Dear colleague,

Before you plan phonon scans on a fast-sound crystal, here is the scaling that decides what your neutrons can reach.

**Groups.** Let $\mathbf Q=\mathbf k-\mathbf k'$ and $\hbar\omega=E-E'$, so $\omega>0$ is neutron energy loss. The neutron has mass $m$ and speeds $v,v'$ before and after scattering. Since $\hbar\omega=m(v^2-v'^2)/2$ and $\hbar Q=m|\mathbf v-\mathbf v'|\ge m|v-v'|$,

$$\frac{|\omega|}{Q}\le\frac{v+v'}{2}.$$

With sound speed $c$, the dimensionless groups are $\kappa=Q/k$, $\beta=c/v$ and angles. If $\alpha$ is the angle between $\mathbf k$ and $\mathbf Q$, expanding $E'=\hbar^2|\mathbf k-\mathbf Q|^2/2m$ gives

$$\frac{\omega}{vQ}=\cos\alpha-\frac{\kappa}{2}.$$

**Regimes of $\kappa$.** The largest $\omega/Q$ in loss is $v(1-\kappa/2)$: it starts at $v$, falls linearly and vanishes at $\kappa=2$. In gain the largest $|\omega|/Q$ is $v(1+\kappa/2)$: $v$ dominates at small $\kappa$, recoil at large $\kappa$, and the two terms cross at $\kappa=2$.

**Regimes of $\beta$.** Take $|\omega|=cQ$ in the $G=0$ zone.

- Loss requires $\kappa=2(\cos\alpha-\beta)$, hence $v>c$. The largest $\kappa$ is $2-2\beta$, which tends to 2 for slow sound and closes linearly at $\beta=1$.
- Gain requires $\kappa=2(\cos\alpha+\beta)$. For $\beta>1$ its smallest value is $2\beta-2$: recoil gives $2\beta$, and the incident speed corrects it by $-2$.

So $Q\to0$ is out of reach when $v<c$, although gain at finite $Q$ is not forbidden.

**Jacobian.** Hold $\mathbf k$ and the direction of $\mathbf k'$ fixed. Since $d\mathbf Q/dE'=-\mathbf v'/(\hbar v'^2)$, integrating $\delta(E-E'-\hbar\omega_s(\mathbf Q))$ over $E'$ across one loss peak of branch $s$ gives

$$J=\frac{1}{|1-\mu|},\qquad \mu=\frac{\mathbf v_g\cdot\mathbf v'}{v'^2},\qquad \mathbf v_g=\nabla_{\mathbf Q}\,\omega_s.$$

At constant $\mathbf Q$, integrating $\delta(\hbar\omega-\hbar\omega_s(\mathbf Q))$ over $\hbar\omega$ gives 1.

For $|\mu|\ll1$, $J\simeq1+\mu$; for $|\mu|\gg1$, $J\simeq(1+1/\mu)/|\mu|$. The leading terms cross at $|\mu|=1$. At $\mu=1$ the delta function's argument is stationary in $E'$. If its extremum lies $\Delta$ beyond zero, with curvature of magnitude $a>0$, two peaks approach each other, each with $J\simeq1/\sqrt{2a\Delta}$.

**Numbers.** Consider a model semiconductor crystal with an isotropic linear branch, assumed $c=$ 8000 m/s and an assumed zone radius of 1.2 Å$^{-1}$. For $E=$ 25 meV, $v=$ 2190 m/s and $\beta=$ 3.66. Loss is closed in the $G=0$ zone, and gain would need $Q\ge$ 18.5 Å$^{-1}$, outside that zone. Gain enters the zone above $E=$ 304 meV, loss above 335 meV.

The limiting $Q$ for gain and for loss on the branch $|\omega|=cQ$ in the $G=0$ zone is plotted against the incident energy $E$, with $c=$ 8000 m/s and the zone radius of 1.2 Å$^{-1}$ held fixed. The smallest $Q$ for gain drops below the zone radius only shortly before $v=c$, where it reaches zero. The largest $Q$ for loss rises from zero at that same energy.

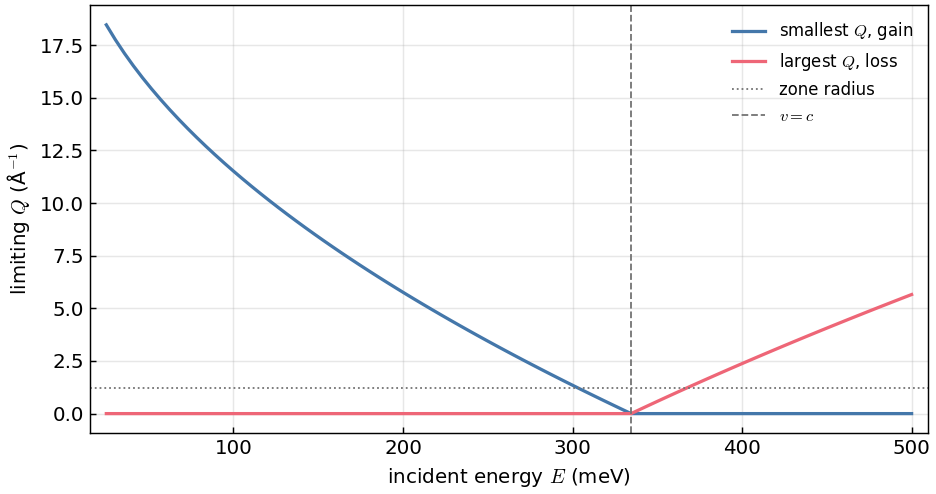

Work instead around an assumed reciprocal-lattice vector of length 3 Å$^{-1}$, where $\mathbf Q=\mathbf G+\mathbf q$ and $\omega=cq$. At $q=$ 0.1 Å$^{-1}$ the loss is 5.27 meV, and $\mathbf k=\mathbf G+\mathbf q+\mathbf k'$ can be closed for either sign of $\mathbf q$ along $\mathbf k'$. Then $J=$ 0.321 for $\mathbf q$ parallel to $\mathbf k'$ and 0.195 for antiparallel. Equal mode weights would therefore give peak areas in the ratio 1.64. Multiply each fixed-angle area by $|1-\mu|$ before comparing mode weights.